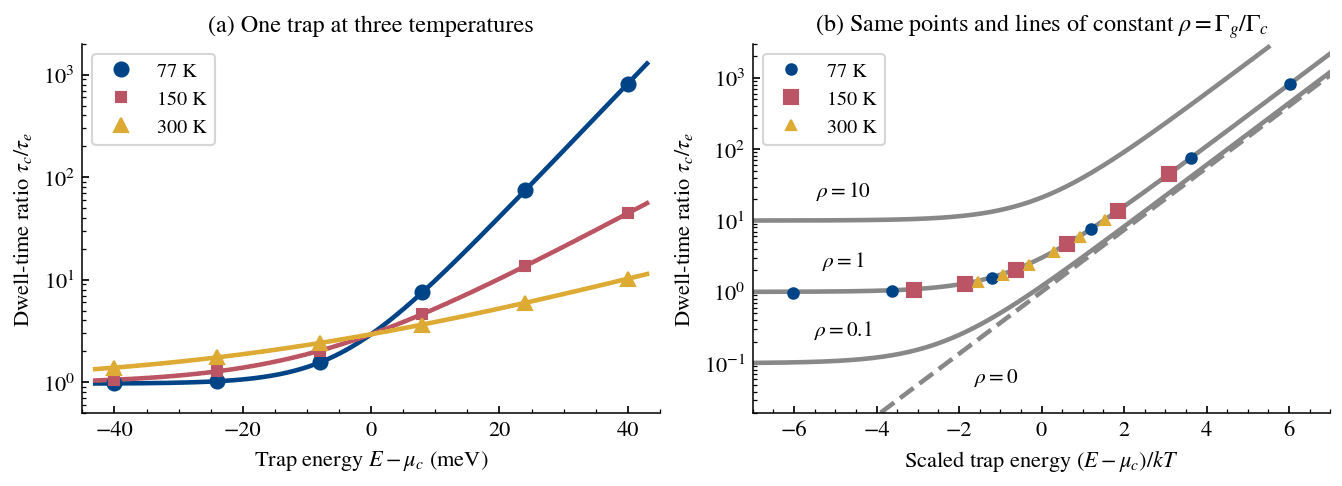

An oxide trap that exchanges electrons only with the transistor channel obeys detailed balance: the mean empty time over the mean filled time is $\tau_c/\tau_e=e^y$, with $y=(E-\mu_c)/kT$, the dashed line in panel (b). Now let the trap also emit into a gate whose Fermi level lies far below it. For a spinless level with elastic exchange, the rate equations give

$$\frac{\tau_c}{\tau_e}=(1+\rho)\,e^{y}+\rho ,$$

where $\rho=\Gamma_g/\Gamma_c$ is the ratio of gate to channel tunnelling rates, held fixed here as $E$ and $T$ vary.

Much of the equilibrium behaviour carries over. The three temperatures still collapse onto one curve in (b), the high-energy slope is still Boltzmann, and the isotherms in (a) still meet at $E=\mu_c$. Neither collapse nor a common crossing therefore certifies equilibrium.

What changes is the height of that crossing, from 1 to $1+2\rho$. Read it in (a), subtract 1 and halve: that is the hidden coupling ratio. The level at which the blue curve flattens on the left should return the same number.

A raised crossing alone could also come from an equilibrium trap with a degeneracy factor $A$, for which $\tau_c/\tau_e=Ae^y$. The steep side separates the two. At 77 K, $kT=6.64$ meV, and the blue point at 24 meV lies near 75. Extrapolated back to $\mu_c$ with the Boltzmann slope, it gives $75\,e^{-24/6.64}\approx2.0$. With a degeneracy factor, this intercept and the crossing would coincide. Here the crossing lies visibly higher, and the difference is $\rho$ once more.

This second route matters in a real inversion layer, where the lowest subband may end before the plateau is reached, cutting off elastic exchange with the channel. The experimental knob matters too: a gate-voltage sweep moves $E$ but also reshapes both barriers, so $\rho$ drifts along the trace. Lattice relaxation, omitted here, can change the ratio severalfold, so these curves illustrate the mechanism and do not predict a measured trap.